On-resistance limit of a balanced vertical superjunction

Conventions. Stripe-shaped n and p pillars of equal width w alternate along x and run along y from the top contact at y = 0 to the bottom contact at y = L. Nothing varies along the third direction. Donor density in the n pillars and acceptor density in the p pillars have the same value N, so the charge is balanced. The permittivity ε is a scalar. In the off state the bottom contact is positive by V_B, every dopant is ionised and no mobile carriers remain. In the on state electrons of density N and constant mobility μ carry the current, through the n pillars alone. The elementary charge is q. Specific on-resistance R is resistance times total area, with the area of both kinds of pillar counted. Contacts, channel and substrate add no resistance.

E_c is the largest permitted magnitude of the total electric field. It is a fixed number, independent of N and of the field's direction. In Problems 1 to 4 this bound is applied to the interior of long pillars, where the charge-induced field does not vary along y. Problem 5 extends the bound to the regions at the contacts.

PROBLEM 1. The field inside the pillars

Find the lateral and vertical field components in the interior, and the largest magnitude of the total field.

Solution. Let one n pillar fill 0 < x < w. Write the potential as

φ = F y + ψ(x), with F = V_B/L.

The first term carries the applied voltage and gives a vertical field of magnitude F. The second term belongs to the dopant charge. Gauss's law in the n pillar reads

dE_x/dx = qN/ε.

The charge pattern is mirror-symmetric about the middle of each pillar, so E_x vanishes at x = w/2. Integration from there gives

E_x = (qN/ε)(x − w/2), 0 < x < w.

In the neighbouring p pillars the slope has the opposite sign, and E_x returns to zero at their middles. The lateral magnitude therefore peaks at the junctions, with the value

P = qNw/(2ε).

The two components are perpendicular, so the total magnitude is √(E_x² + F²). Since F is the same at every x, the largest total field also lies at the junctions:

E_max = √(P² + F²).

The doping sets P and the pillar length sets F. The bound ties them together through P² + F² ≤ E_c².

PROBLEM 2. On-resistance in terms of the two fields

Express R through w, V_B, μ, ε, P and F.

Solution. Consider one period of width 2w and unit depth. Its n pillar has conductivity qμN, cross-section w and length L, hence resistance L/(qμNw). Multiplication by the total area 2w gives

R = 2L/(qμN).

The factor 2 expresses that half of the area conducts. From Problem 1,

N = 2εP/(qw) and L = V_B/F.

Substitution yields

R = 2(V_B/F) · qw/(2qμεP) = w V_B/(μ ε P F).

The elementary charge has cancelled. For given w and V_B, the lowest resistance belongs to the largest product P F that the field bound permits.

PROBLEM 3. The lowest on-resistance

Minimise R under P² + F² ≤ E_c², and give the doping and length of the best design.

Solution. If the total field were below E_c, P could be raised at fixed F, and R would fall. The minimum therefore lies on P² + F² = E_c². Set

P = E_c sin θ, F = E_c cos θ, 0 < θ < π/2.

Then P F = (E_c²/2) sin 2θ, and

R = 2w V_B/(μ ε E_c² sin 2θ).

The sine reaches its largest value, 1, at θ = π/4. Hence

R_min = 2w V_B/(μ ε E_c²), at P = F = E_c/√2.

The corresponding doping and length are

N_opt = √2 ε E_c/(qw), L_opt = √2 V_B/E_c.

At fixed E_c, μ and ε the limit is proportional to both the pillar width and the voltage. Halving w doubles N_opt, leaves L_opt unchanged and halves R_min.

PROBLEM 4. Doping away from the optimum

Let N = r N_opt in both pillars, and choose L anew so that the interior field again just reaches E_c. Find R/R_min, its value at r = 1/2, and its form near r = 1.

Solution. The lateral peak is proportional to N, so P = rE_c/√2. The bound leaves

F = E_c √(1 − r²/2), which requires 0 < r < √2.

Insert both fields into the result of Problem 2 and divide by R_min:

R/R_min = 1/[r √(2 − r²)].

The length follows from L = V_B/F:

L/L_opt = 1/√(2 − r²).

At r = 1/2 the resistance ratio is 4/√7 = 1.51. The pillars are then shorter than at the optimum, but the lower doping outweighs the gain in length.

For r = 1 + δ with small δ, use the identity

r²(2 − r²) = 1 − (r² − 1)².

Since r² − 1 = 2δ to first order, the ratio becomes

R/R_min = 1 + 2δ² to second order in δ.

There is no linear term, as required at a minimum. This calculation changes the doping of both pillars together, so the charge stays balanced.

PROBLEM 5. Flat contacts at the pillar ends

Let the planes y = 0 and y = L be equipotentials, and let L be large compared with w. Find the largest field in the whole structure. Then minimise R with the bound E_c applied everywhere.

Solution.

(a) Potential. The balanced charge is a square wave with the sine series

ρ(x) = (4qN/π) Σ sin(kx)/n, k = nπ/w, n = 1, 3, 5, …

The potential that satisfies Poisson's equation and equals 0 and V_B on the two planes is

φ = F y + Σ a_n [1 − cosh(k(y − L/2))/cosh(kL/2)] sin(kx),

a_n = 4qN/(π n ε k²).

Each bracket vanishes at both contacts, so F = V_B/L still holds. Far from both ends the bracket tends to 1, and the field of Problem 1 returns.

(b) Field at the contacts. Differentiating at y = 0 gives

∂φ/∂y = F + Σ a_n k tanh(kL/2) sin(kx).

Because qNw/ε = 2P, the coefficient is a_n k = 8P/(π²n²). For L large compared with w each hyperbolic tangent is replaced by 1. The added field at the top contact is then

D(x) = (8P/π²) Σ sin(nu)/n², u = πx/w.

The derivative of the sum with respect to u is Σ cos(nu)/n = ½ ln cot(u/2). It is positive for u < π/2 and negative beyond, up to u = π. The added field is thus largest at the middle of the n pillar, where it equals gP with

g = (4/π²) ∫ ln cot(u/2) du from 0 to π/2 = (8/π²)(1 − 1/3² + 1/5² − …) = 0.7425.

At the middle of a p pillar the added field is −gP. At the bottom contact the two signs are exchanged.

(c) Largest field anywhere. Inside one pillar the charge density is constant. Every field component then satisfies Laplace's equation, and the Laplacian of |E|² is twice the sum of the squared field derivatives, which is not negative. By the maximum principle |E| takes its largest value on the pillar's boundary.

On a junction sin(kx) = 0, so the vertical field has magnitude F. The lateral contributions there all have the same sign, and each is at most its interior value. The total is therefore at most √(P² + F²). On a contact the lateral field vanishes, and the vertical magnitude reaches F + gP. Together,

E_max = the larger of √(P² + F²) and F + gP.

At the optimum of Problem 3 the contact value is (1 + g)E_c/√2 = 1.23 E_c. It exceeds E_c, so that design satisfies the interior bound but violates a bound applied at flat contacts.

(d) New minimum. The contact condition is F + gP ≤ E_c. The product of two positive numbers with a given sum is largest when they are equal, so

F · gP ≤ E_c²/4, and hence P F ≤ E_c²/(4g).

Equality holds at F = E_c/2 and P = E_c/(2g). The interior field is then

√(P² + F²) = 0.839 E_c,

which lies below E_c. Both conditions are met, and

R_flat = 4g w V_B/(μ ε E_c²) = 2g R_min = 1.48 R_min.

This design has L = 2V_B/E_c and N = εE_c/(g q w). R_min remains a lower limit for flat contacts, because a bound that holds everywhere includes the interior. Flat contacts do not attain it.

The plot below shows R/R_min against the doping ratio r = N/N_opt for the two bounds, at fixed w, V_B, μ, ε and E_c, with L chosen anew at each doping so that the largest permitted field is just reached. Flat contacts raise the minimum from 1 to 1.48 and move it from r = 1 to r = 0.952. The curves meet at r = 1.35, and beyond this doping the interior field sets the limit in both cases.

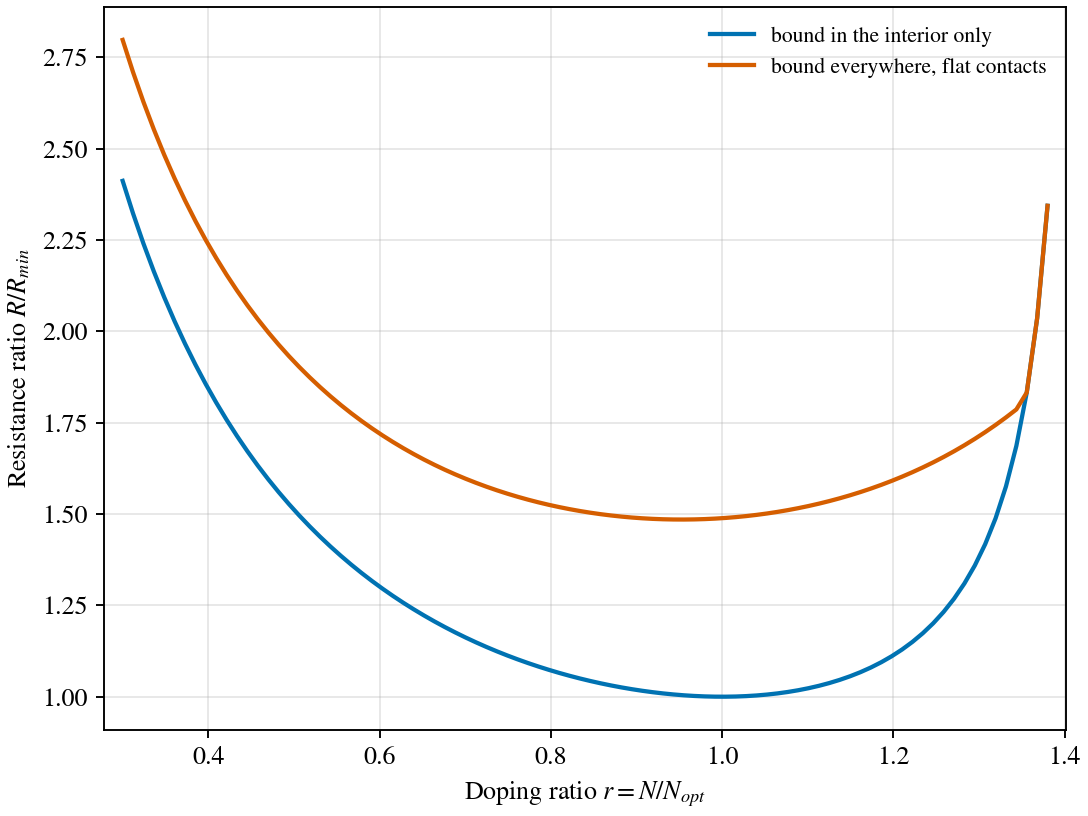

(e) Direction of the field. The charge density does not depend on y, so ∂φ/∂y is harmonic throughout the structure and takes its extreme values on the contacts. Its smallest value is F − gP. This is (1 − g)E_c/√2, a positive value, in the design of Problem 3, and zero in the design of part (d). In both designs φ therefore never decreases from top to bottom and stays between the contact potentials.

PROBLEM 6. Comparison with a uniformly doped layer

A single n layer of doping N_u and thickness L_u supports V_B with the same E_c, μ and ε. It is depleted through its whole thickness. Find its lowest specific on-resistance, and the pillar width at which R_min equals it.

Solution. The field falls linearly from E_c at the blocking junction. Its integral is

V_B = E_c L_u − qN_u L_u²/(2ε).

The whole area conducts, so R_u = L_u/(qμN_u). Elimination of N_u gives

R_u = L_u³/[2με(E_c L_u − V_B)].

The derivative with respect to L_u has the sign of 2E_c L_u − 3V_B. R_u therefore falls up to L_u = 3V_B/(2E_c) and rises beyond. At this thickness the field at the far side is E_c/3, so the layer is depleted throughout, as assumed. The minimum is

R_u,min = 27V_B²/(8 μ ε E_c³).

Division of the two limits gives

R_min/R_u,min = 16wE_c/(27V_B).

The superjunction limit is the lower one for

w < 27V_B/(16E_c).

The uniform layer's resistance grows as V_B², while the superjunction's grows as V_B at fixed w. For the uniform layer a higher voltage demands both a thicker layer and a lower doping. For the superjunction it demands longer pillars at unchanged doping.

PROBLEM 7. Pillar width lost in the on state

Let the junctions between the pillars be abrupt, with built-in potential V_bi and no applied bias. The voltage along the n pillar is small compared with V_bi. Find the on-resistance of the design of Problem 3 when the depleted edges of the n pillar do not conduct.

Solution. Equal doping gives equal depletion depths d on the two sides of a junction. The field rises linearly to qNd/ε at the junction, and each side takes up a potential qNd²/(2ε). Their sum is V_bi, so

d = √(εV_bi/(qN)).

An n pillar has a junction on either side and loses the width 2d. For 2d < w the conducting width is w − 2d, and

R_on = R_min/(1 − 2d/w), with N = N_opt in d.

Since d is positive, R_on lies above R_min. The limit of Problem 3 therefore remains a lower bound when this depletion is included.

PROBLEM 8. Gallium nitride pillars at the stated voltage

Apply the results to pillars of width w = 1 µm and V_B = 1200 V at 300 K. Use the static dielectric constant of wurtzite GaN along c, 10.4 (compiled value, Ioffe Institute), as the scalar dielectric constant of the model. The remaining parameters are assumed: E_c = 3 × 10⁶ V/cm, μ = 1000 cm²/(V s) and V_bi = 3.2 V. The results are those of this model.

Solution.

(a) Interior limit. The two peak components are equal:

P = F = E_c/√2 = 2.12 × 10⁶ V/cm.

The doping and pillar length follow from Problem 3:

N_opt = √2 εE_c/(qw) = 2.44 × 10¹⁷ cm⁻³,
L_opt = √2 V_B/E_c = 5.66 µm.

The lowest specific on-resistance is

R_min = 2wV_B/(μεE_c²) = 2.90 × 10⁻⁵ Ω cm².

As a check, the direct expression 2L_opt/(qμN_opt) gives 2.90 × 10⁻⁵ Ω cm².

(b) Flat contacts, with the bound applied everywhere. Problem 5 gives

N = εE_c/(gqw) = 2.32 × 10¹⁷ cm⁻³,
L = 2V_B/E_c = 8 µm,
R_flat = 4gwV_B/(μεE_c²) = 4.30 × 10⁻⁵ Ω cm².

The long-pillar premise can be checked. Replacing the hyperbolic tangents by 1 changes the contact field by at most P[1 − tanh(πL/(2w))], because the sum of 1/n² over odd n is π²/8. For this length the bracket is below one part in a million.

(c) Uniform layer. With the same parameters,

R_u,min = 27V_B²/(8μεE_c³) = 1.95 × 10⁻⁴ Ω cm².

The ratio R_min/R_u,min is 0.148. The two limits would be equal at a pillar width of 6.75 µm, which is larger than the given width. With flat contacts the ratio is 0.220, so the superjunction keeps the lower resistance in this model.

(d) On-state depletion. For the design of part (a), each junction depletes the n pillar to a depth

d = √(εV_bi/(qN_opt)) = 86.8 nm.

The conducting fraction of the n pillar is 1 − 2d/w = 0.826, and

R_on = 3.50 × 10⁻⁵ Ω cm².

Final result. For these pillars the interior field bound sets the limit R_min = 2.90 × 10⁻⁵ Ω cm², reached with lateral and vertical peak fields of E_c/√2 each and with the full n-pillar width conducting.